# Alternating masks: the paraxial step in the space imbalance

An etch error $d$ in the phase of every second space of an alternating mask makes neighbouring spaces print with different peak intensities once the image is out of focus. For spaces of width $w$ in a full period $p$, the relative difference has magnitude

$$|D_{\rm par}|=\frac{\pi |d|\,(w/p)}{\sin(\pi w/p)}\,|\sin u|,\qquad u=\frac{\pi\lambda z}{p^2}.$$

This page examines one assumption in that formula: the **paraxial defocus phase** $u$. Dropping it compresses the curve along the defocus axis and leaves the rest of the formula unchanged.

## Premises and conventions

- Lengths are at wafer scale. The full period $p$ holds two clear spaces of width $w<p/2$, centred at $x=0$ (space A, unetched) and $x=p/2$ (space B, etched). The rest is opaque, and the mask acts as a thin transmission function.
- Fields vary as $e^{-i\omega t}$, so a wave travelling towards $+z$ carries $e^{+ik_z z}$. The plane $z=0$ is the focus, and $z$ is measured in air along the direction of the light.
- Removing a depth $h$ from a blank of index $n_m>1$ changes the phase by $-2\pi(n_m-1)h/\lambda$. We write this phase as $-\pi+d$, so $d>0$ means an etch that is too shallow. Space B then transmits $-e^{id}$ and space A transmits 1.
- Illumination is one plane wave on the axis, polarised along the lines. All diffracted waves then have parallel electric fields, which add as scalars at any angle. Intensity means $|E|^2$.
- The lens is free of aberrations and passes the orders 0, +1 and −1 with equal weight. This requires $\lambda/p\le \mathrm{NA}<2\lambda/p$.

The imbalance is the peak difference divided by the mean peak:

$$D=\frac{I_A-I_B}{(I_A+I_B)/2}.$$

## From the mask to three waves

The Fourier coefficients of the mask are

$$c_0=\frac{w}{p}\,(1-e^{id}),\qquad c_{\pm1}=\frac{\sin(\pi w/p)}{\pi}\,(1+e^{id}).$$

The plus sign in $c_{\pm1}$ arises because moving a space by half a period reverses the sign of its first-order contribution, and the nominal phase step reverses it again.

Taking out the common factor $e^{id/2}$ leaves $c_0\to -iA_0$ and $c_{\pm1}\to a_1$, with

$$A_0=\frac{2w}{p}\sin\frac d2,\qquad a_1=\frac{2}{\pi}\sin\frac{\pi w}{p}\,\cos\frac d2 .$$

The error therefore creates a zero order in quadrature with the first orders. Let $\varphi$ be the phase by which the first orders fall behind the zero order over the distance $z$. Apart from a common phase, the field is

$$E(x)=-iA_0+2a_1e^{-i\varphi}\cos\frac{2\pi x}{p}.$$

With $c=\cos(2\pi x/p)$, the intensity is

$$I=A_0^2+4a_1^2c^2+4a_1A_0\,c\,\sin\varphi .$$

This is an upward parabola in $c$. Its minimum lies at $c=-q\sin\varphi$, where

$$q=\frac{A_0}{2a_1}=\frac{\pi (w/p)\tan(d/2)}{2\sin(\pi w/p)} .$$

For $|q|<1$ the minimum lies between $c=-1$ and $c=1$, so the two peaks sit at the centres of the spaces. Inserting $c=\pm1$ gives

$$D=\frac{4q\sin\varphi}{1+q^2}.$$

To first order in $d$ this becomes

$$D=\frac{\pi d\,(w/p)}{\sin(\pi w/p)}\,\sin\varphi .$$

At focus $\varphi=0$, and the imbalance vanishes for any $d$ with $|q|<1$. The quadrature zero order then adds the same intensity to both spaces.

## Where the assumption enters

So far nothing has been said about how $\varphi$ depends on $z$. The paraxial assumption enters at this one point.

The zero order has axial wave number $k=2\pi/\lambda$. The first orders have transverse wave number $2\pi/p$, hence

$$k_z=\sqrt{k^2-(2\pi/p)^2}=k\sqrt{1-g^2},\qquad g=\frac{\lambda}{p}.$$

Here $g$ is the sine of the diffraction angle in air. The phase lag is

$$\varphi=(k-k_z)z=\frac{2\pi z}{\lambda}\left(1-\sqrt{1-g^2}\right).$$

The paraxial step replaces $1-\sqrt{1-g^2}$ by $g^2/2$, which turns $\varphi$ into $u$. In geometric terms, it replaces the spherical surface of allowed wave vectors by the parabola that touches it on the axis.

## Dropping it

Multiplying and dividing by $1+\sqrt{1-g^2}$ gives a closed form:

$$\varphi=r\,u,\qquad r=\frac{2}{1+\sqrt{1-g^2}} .$$

Since $r$ does not depend on $z$, the result without the paraxial step is

$$D(z)=D_{\rm par}(rz).$$

The curve keeps its height and its zero at focus, while its defocus scale shrinks by the factor $r>1$.

For the first correction, expand in $g^2$ at fixed $u$:

$$r=1+\frac{g^2}{4}+O(g^4),\qquad \varphi=u+\frac{g^2}{4}u+O(g^4).$$

The first extra phase is thus $\pi\lambda^3z/(4p^4)$. Putting it into the sine gives

$$\sin\varphi=\sin u+\frac{g^2}{4}\,u\cos u+O(g^4),$$

and therefore, where $\sin u\neq0$,

$$\boxed{\;\frac{D-D_{\rm par}}{D_{\rm par}}=\frac{\lambda^2}{4p^2}\,u\cot u+O(g^4)\;}$$

Three consequences follow.

1. **Near focus** $u\cot u\to1$, so the first correction, relative to $D_{\rm par}$, tends to $\lambda^2/(4p^2)$. The absolute correction still goes to zero, because $D_{\rm par}$ does.
2. **The sign depends on defocus.** For $0<u<\pi/2$ the first correction increases the magnitude of the imbalance. At $u=\pi/2$ the first correction vanishes, because the sine is flat there.
3. **The etch error and the space width cancel.** The ratio $D/D_{\rm par}=\sin\varphi/\sin u$ contains neither. It also holds with the full dependence on $d$, provided both values use the same prefactor $4q/(1+q^2)$.

The third point also covers a lens that weights the first orders by a common real factor $\tau>0$ relative to the zero order. This replaces $q$ by $q/\tau$ and leaves $\varphi$ alone. As long as $|q|/\tau<1$, the relative correction is unchanged.

## Size in a worked setting

Take $\lambda=$ 365 nm, $\mathrm{NA}=$ 0.5, $p=$ 1000 nm, $z=$ 400 nm and $d=$ 6°. The space width is an assumed 250 nm. It sets the size of the imbalance but not the relative correction.

The first orders leave at sine 0.365, inside the pupil. The second orders would need 0.730, which lies outside it, so the three-wave premise holds.

| Quantity | Value |
|---|---|
| Paraxial phase $u$ | 0.459 rad |
| First extra phase $g^2u/4$ | 0.0153 rad |
| Phase $\varphi$ without the paraxial step | 0.475 rad |
| Paraxial imbalance $D_{\rm par}$ | 5.15 % |
| First correction, relative to $D_{\rm par}$ | 3.09 % |
| First correction, in percentage points of $D$ | 0.159 |
| Imbalance $D$ without the paraxial step | 5.32 % |
| Full change, relative to $D_{\rm par}$ | 3.31 % |

Both imbalances in the table use the form of first order in $d$. They are positive, so the unetched space A is the brighter one at this defocus. The first correction supplies 93.6 % of the full change. The remainder comes from the terms of order $g^4$ and higher.

## Effect on a phase reading

Suppose the etch error is inferred from the imbalance at known defocus. Inverting the paraxial formula gives

$$d_{\rm read}=d\,\frac{\sin\varphi}{\sin u}.$$

In the worked setting, an error of 6° would be read as 6.20°. The discrepancy comes from the defocus phase alone. Using $\varphi$ in place of $u$ removes it.

The shorter defocus scale also moves the defocus of greatest imbalance. The paraxial formula puts the first maximum at $z=p^2/(2\lambda)$, here 1370 nm. Without the paraxial step it lies at $p^2/(2\lambda r)$, or 1323 nm. The maximum value is the same in both cases.

Between these two positions the curves cross. Setting $\sin(ru)=\sin u$ gives the first crossing away from focus at $(1+r)u=\pi$, hence

$$z_\times=\frac{p^2}{\lambda(1+r)},$$

which is 1346 nm here. From focus up to this point, the paraxial formula gives too small an imbalance.

Dropping the paraxial step changes the imbalance by the relative amount plotted here against defocus, together with the first correction, for $\lambda=$ 365 nm and $p=$ 1000 nm in air. Both curves are highest near focus and fall as the defocus grows. The full change passes through zero at $z_\times$, the first correction slightly later, at $z=p^2/(2\lambda)$.

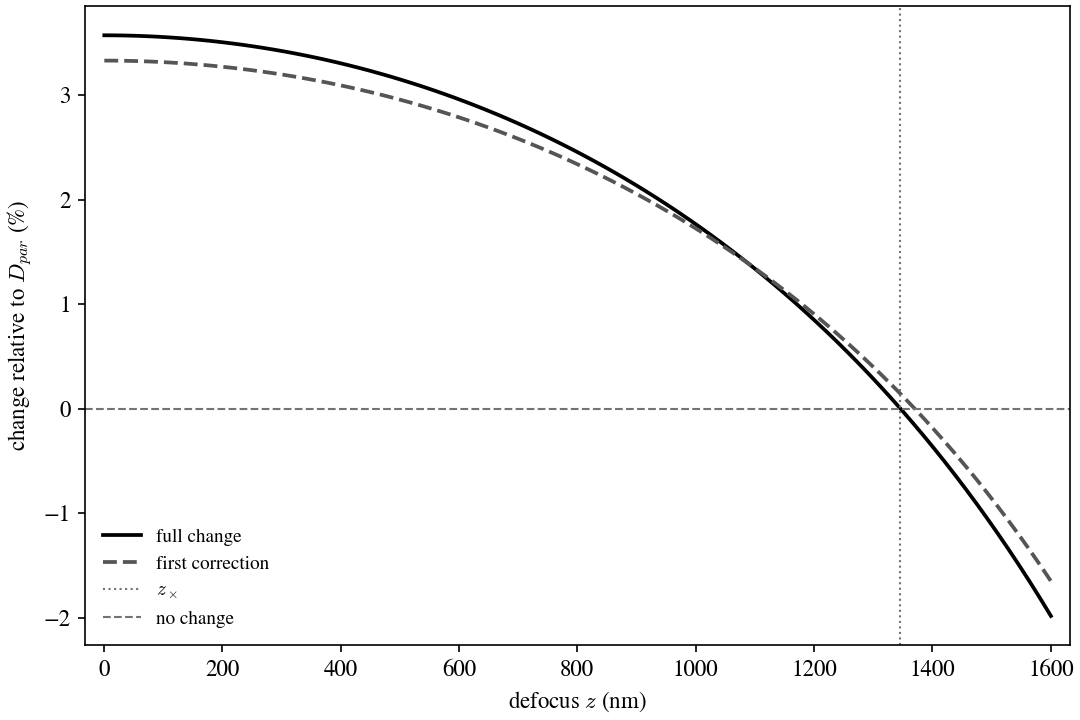

## Changing the period

The next table keeps the wavelength, aperture and defocus and changes the period. All three periods satisfy the three-wave condition.

| $p$ (nm) | $\lambda/p$ | $u$ (rad) | First correction (%) | Full change (%) |
|---|---|---|---|---|
| 750 | 0.487 | 0.815 | 4.55 | 5.03 |
| 1000 | 0.365 | 0.459 | 3.09 | 3.31 |
| 1400 | 0.261 | 0.234 | 1.67 | 1.73 |

Two effects compete as the period shrinks. The factor $\lambda^2/(4p^2)$ grows, while $u\cot u$ falls because $u$ grows as $1/p^2$. Across these three periods the first factor wins, and the correction is largest at the shortest period.

## If the defocus lies in a liquid

Let the image form in a uniform medium of index $n$, with $z$ measured in that medium. The transverse wave number stays $2\pi/p$, while the total wave number becomes $2\pi n/\lambda$. Every step of the propagation argument then holds with $\lambda$ replaced by $\lambda/n$:

$$u_n=\frac{\pi\lambda z}{np^2},\qquad \frac{D-D_{\rm par}}{D_{\rm par}}=\frac{\lambda^2}{4n^2p^2}\,u_n\cot u_n+O\!\left(\frac{g^4}{n^4}\right).$$

Here $D_{\rm par}$ is evaluated with $u_n$. For a model liquid with an assumed index of 1.4, and the other values of the worked setting, the first correction is 1.64 %, compared with 3.09 % in air. The liquid reduces the diffraction angle at fixed period, which brings the sphere of wave vectors closer to its parabola.